# The noise term of the Boltzmann equation in a four-velocity gas

## The general statement

Let $f(\mathbf r,\mathbf v,t)$ be the number density in position and velocity space of a dilute monatomic gas, and $f_0(\mathbf v)$ its uniform Maxwellian equilibrium at rest. Small deviations obey

$$\partial_t\,\delta f+\mathbf v\cdot\nabla\delta f=L\,\delta f+\xi ,$$

where $L$ is the linearised collision operator and $\xi$ is a Gaussian noise of zero mean, white in position and time. Require Poissonian equal-time correlations, $\langle\delta f\,\delta f'\rangle=f_0(\mathbf v)\,\delta(\mathbf v-\mathbf v')\,\delta(\mathbf r-\mathbf r')$.

This covariance is stationary when streaming, collisions and noise make contributions that sum to zero. Streaming contributes nothing, since $(\mathbf v\cdot\nabla+\mathbf v'\cdot\nabla')\,\delta(\mathbf v-\mathbf v')\,\delta(\mathbf r-\mathbf r')=0$. Hence, with $\Delta\equiv\delta(\mathbf r-\mathbf r')\,\delta(t-t')$,

$$\langle\xi\,\xi'\rangle=-(L_{\mathbf v}+L_{\mathbf v'})\,f_0(\mathbf v)\,\delta(\mathbf v-\mathbf v')\,\Delta. \tag{1}$$

The subscript names the velocity on which $L$ acts. In the following model the noise is found independently, by counting collisions.

## Step 1: four velocities

An elastic collision of equal masses rotates the relative velocity. If it does more than exchange the two velocities, it involves four distinct ones. Take therefore

$$\mathbf v_1=-\mathbf v_2=c\,\mathbf e_x,\qquad \mathbf v_3=-\mathbf v_4=c\,\mathbf e_y ,$$

for atoms of mass $m$ with densities $f_i(\mathbf r,t)$. Positions are three-dimensional, while velocity space has dimension $d=2$. The collisions $(1,2)\leftrightarrow(3,4)$ have rate coefficient $\kappa$ in each direction. With $s=(1,1,-1,-1)^T$,

$$\partial_tf_i+\mathbf v_i\cdot\nabla f_i=s_i\,\kappa\,(f_3f_4-f_1f_2).$$

In equilibrium at density $n$, each $f_i$ equals $f_0=n/4$. Define the temperature by $k_BT=m\langle v_x^2\rangle=mc^2/2$, so the pressure is $p=nk_BT$.

> **Predict.** How many eigenvalues of the $4\times4$ matrix $L$ are nonzero?

Linearising gives $f_3f_4-f_1f_2=-f_0\,s^T\delta f$, so

$$L=-\kappa f_0\,ss^T. \tag{2}$$

There is one nonzero eigenvalue, $-\nu$ with $\nu=\kappa n$, and its eigenvector is $s$. The three vectors orthogonal to $s$,

$$(1,1,1,1),\qquad(1,-1,0,0),\qquad(0,0,1,-1),$$

are the collision invariants: number and two momentum components. Energy adds no further invariant because all four speeds are equal.

## Step 2: count the collisions

Take a well-mixed cell of volume $\Omega$ holding $N_i$ atoms of each velocity. Assume that collisions are random events, with rates $\kappa N_1N_2/\Omega$ for $N\to N-s$ and $\kappa N_3N_4/\Omega$ for $N\to N+s$.

> **Predict.** Do these collisions preserve independent Poisson distributions of the four counts?

They do. The distribution $P(N)=\prod_i e^{-\bar N}\bar N^{N_i}/N_i!$, with $\bar N=f_0\Omega$, satisfies detailed balance:

$$P(N)\,N_1N_2=P(N-s)\,(N_3+1)(N_4+1).$$

> **Predict.** The four counts are independent. Are the four noises $\xi_i$ independent too?

They are not, because each collision changes all four counts together. For $\bar N\gg1$, evaluate the rates at the mean counts. In a short time $dt$, the number of collisions in each direction is Poissonian with mean and variance $\kappa f_0^2\Omega\,dt$. The difference of the two numbers has zero mean and twice that variance, and each net collision shifts the densities by $\pm s/\Omega$. The random increments thus have covariance $2\kappa f_0^2\,ss^T dt/\Omega$.

In the Gaussian limit of many collisions, with independent cells and $1/\Omega\to\delta(\mathbf r-\mathbf r')$,

$$\langle\xi_i\,\xi_j'\rangle=Q_{ij}\,\Delta,\qquad Q=2\kappa f_0^2\,ss^T. \tag{3}$$

Comparison with (2) gives

$$\boxed{Q=-f_0\,(L+L^T).}$$

This is (1), with $\delta(\mathbf v-\mathbf v')$ replaced by $\delta_{ij}$. The factor 2 in (3) counts the two directions of the collision.

## Step 3: take moments

Introduce the density deviation $\delta n=\sum_i\delta f_i$, the pressure deviation $\delta p=k_BT\,\delta n$, and

$$u_x=\frac cn(\delta f_1-\delta f_2),\qquad u_y=\frac cn(\delta f_3-\delta f_4),\qquad \Pi=k_BT\,s^T\delta f .$$

The deviations of the $xx$ and $yy$ momentum fluxes are then $\delta p+\Pi$ and $\delta p-\Pi$.

> **Predict.** Which of the four moment equations contain noise?

By (3), $\xi$ is parallel to $s$, so its projection on each collision invariant vanishes. The conservation laws carry no noise term:

$$\partial_t\delta n=-n\,\nabla\cdot\mathbf u,\qquad mn\,\partial_tu_x=-\partial_x(\delta p+\Pi),\qquad mn\,\partial_tu_y=-\partial_y(\delta p-\Pi).$$

The fourth equation is

$$\partial_t\Pi+\nu\Pi=-p\,(\partial_xu_x-\partial_yu_y)+\zeta,\qquad \zeta=k_BT\,s^T\xi. \tag{4}$$

Since $s^Ts=4$, its noise has covariance

$$\langle\zeta\zeta'\rangle=(k_BT)^2\,s^TQs\,\Delta=2\nu p\,k_BT\,\Delta .$$

## Step 4: eliminate the fast variable

Assume that the fields vary slowly on the time $1/\nu$ and the length $c/\nu$. The first Chapman–Enskog order then drops $\partial_t\Pi$ beside $\nu\Pi$.

> **Predict.** Once the viscosity has been identified, does $\kappa$ still appear separately in the strength of the random stress?

Dividing (4) by $\nu$ gives

$$\Pi=-\eta\,(\partial_xu_x-\partial_yu_y)+S,\qquad \eta=\frac p\nu=\frac{k_BT}{\kappa},\qquad S=\frac\zeta\nu .$$

Therefore

$$\boxed{\langle SS'\rangle=2\eta\,k_BT\,\Delta.} \tag{5}$$

The collision coefficient has been absorbed into the viscosity $\eta$.

## Step 5: compare with continuous velocities

For functions $a(\mathbf v)$ and $b(\mathbf v)$, detailed balance gives the symmetry $\int aL(f_0b)=\int bL(f_0a)$, with integrals over velocity. Equation (1) then yields

$$\Big\langle\int a\,\xi\int b\,\xi'\Big\rangle=-2\,\Delta\int a\,L(f_0b). \tag{6}$$

If $b$ is a collision invariant, $L(f_0b)=0$, and the noise has no projection on it, as in Step 3.

> **Predict.** What replaces the division by $\nu$ when $L$ has many nonzero eigenvalues?

It is replaced by the inverse of $-L$, assumed to exist on the functions orthogonal to the invariants. With repeated Greek indices summed, define

$$\psi_{\alpha\beta}=m\Big(v_\alpha v_\beta-\frac{v^2}{d}\delta_{\alpha\beta}\Big),\qquad L(f_0\chi_{\alpha\beta})=-f_0\psi_{\alpha\beta}.$$

Insert a local Maxwellian on the left of the Boltzmann equation and remove its time derivatives with the Euler equations. Counting $\xi$ as first order, the correction $\delta f^{(1)}$ driven by velocity gradients obeys

$$L\,\delta f^{(1)}+\xi=\frac{f_0\,\psi_{\gamma\mu}\,\partial_\gamma u_\mu}{k_BT}.$$

Its momentum flux $\int\psi_{\alpha\beta}\,\delta f^{(1)}$ equals $-\eta_{\alpha\beta\gamma\mu}\,\partial_\gamma u_\mu+S_{\alpha\beta}$, where

$$\eta_{\alpha\beta\gamma\mu}=\frac1{k_BT}\int f_0\,\psi_{\alpha\beta}\,\chi_{\gamma\mu},\qquad S_{\alpha\beta}=\int\chi_{\alpha\beta}\,\xi .$$

Equation (6) gives $\langle S_{\alpha\beta}S'_{\gamma\mu}\rangle=2k_BT\,\eta_{\alpha\beta\gamma\mu}\,\Delta$. In an isotropic gas, symmetry and zero trace fix the tensor, and this becomes the Landau–Lifshitz noise

$$\langle S_{\alpha\beta}S'_{\gamma\mu}\rangle=2\eta\,k_BT\Big(\delta_{\alpha\gamma}\delta_{\beta\mu}+\delta_{\alpha\mu}\delta_{\beta\gamma}-\frac2d\,\delta_{\alpha\beta}\delta_{\gamma\mu}\Big)\Delta .$$

For a temperature gradient the source is $f_0\psi_\alpha\partial_\alpha T/(k_BT^2)$, with $\psi_\alpha=\tfrac12[mv^2-(d+2)k_BT]\,v_\alpha$. The same steps give a random heat flux of covariance $2Kk_BT^2\delta_{\alpha\beta}\Delta$, where $K$ is the thermal conductivity.

In the four-velocity gas, $\psi_{xx}=-\psi_{yy}=k_BT\,s$ and $\chi_{xx}=\psi_{xx}/\nu$, so $\eta_{xxxx}=p/\nu$. Equation (5) matches the $xxxx$ component of the Landau–Lifshitz formula at $d=2$. The model is anisotropic: $\psi_{xy}$ vanishes at all four velocities, so $\eta_{xyxy}$ and $S_{xy}$ vanish together. With its energy tied to its density, it has no independent heat mode.

## Step 6: numbers for a model sodium vapour

Take $m$ = 22.99 amu, $T$ = 600 K and $p$ = 1 Pa, in a periodic box of volume $V$ = 1000 cm³. Set $\kappa=2c\sigma$, where $2c$ is the relative speed and $\sigma$ = 1 nm² is an assumed cross-section. The model then has

- density $n$ = 1.21 × 10²⁰ m⁻³,
- speed $c$ = 659 m/s,
- relaxation rate $\nu$ = 1.59 × 10⁵ s⁻¹,
- viscosity $\eta$ = 6.29 × 10⁻⁶ Pa s.

Averaging (4) over the box removes the gradients. Without any Chapman–Enskog reduction, the stationary box average is $\Pi_V(t)=\int_{-\infty}^te^{-\nu(t-t')}\zeta_V(t')\,dt'$, and

$$\langle\Pi_V(t)\,\Pi_V(0)\rangle=\frac{p\,k_BT}{V}\,e^{-\nu|t|}.$$

> **Predict.** Average $\Pi_V$ over a time $\tau$. Is its variance above or below the white-noise value $2\eta k_BT/(V\tau)$ from (5)?

Integrating the correlation over both times gives

$$\operatorname{Var}\overline{\Pi}_V=\frac{2\eta\,k_BT}{V\tau}\left[1-\frac{1-e^{-\nu\tau}}{\nu\tau}\right].$$

The bracket is less than 1, so the variance lies below the white-noise value.

| $\nu\tau$ | $\tau$ (s) | Kinetic rms stress (Pa) | Landau–Lifshitz rms stress (Pa) | Ratio of variances |
|---|---|---|---|---|
| 1 | 6.29 × 10⁻⁶ | 2.47 × 10⁻⁹ | 4.07 × 10⁻⁹ | 0.368 |
| 10 | 6.29 × 10⁻⁵ | 1.22 × 10⁻⁹ | 1.29 × 10⁻⁹ | 0.900 |
| 100 | 6.29 × 10⁻⁴ | 4.05 × 10⁻¹⁰ | 4.07 × 10⁻¹⁰ | 0.990 |

As $\tau\to0$, the rms stress tends to the Poisson value $p/\sqrt{nV}$ = 2.88 × 10⁻⁹ Pa. For $\nu\tau\gg1$, the bracket approaches $1-1/(\nu\tau)$, and the same collision noise (3) gives the Landau–Lifshitz variance.

The rms stress, averaged over the box and over a time $\tau$, is plotted against $\nu\tau$ for the model sodium vapour at $T$ = 600 K, $p$ = 1 Pa and $V$ = 1000 cm³. The kinetic result levels off at the Poisson value for $\nu\tau\ll1$, where the white-noise value keeps growing as $\tau^{-1/2}$. It bends over near $\nu\tau=2$, where these two limits cross, and approaches the Landau–Lifshitz line from below once the average spans many relaxation times.

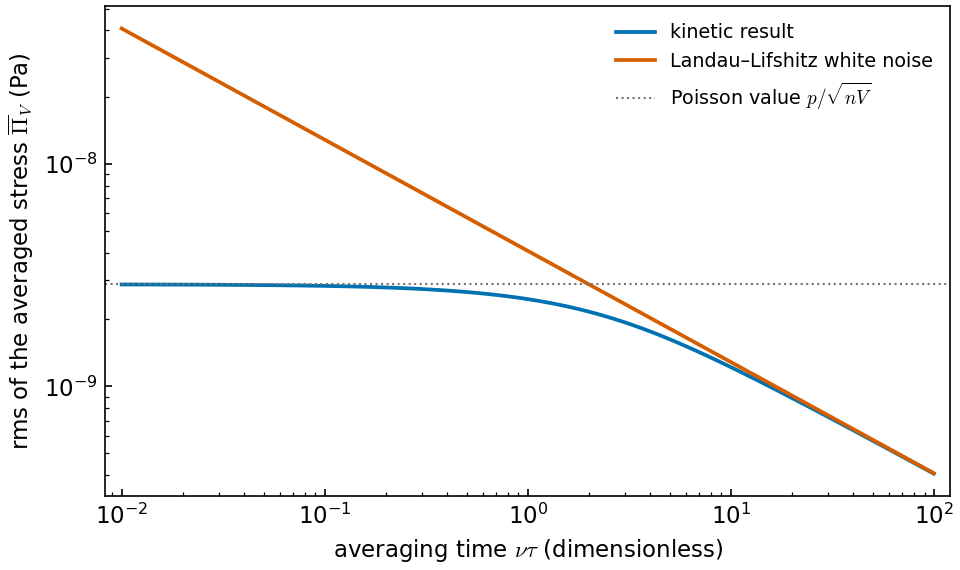

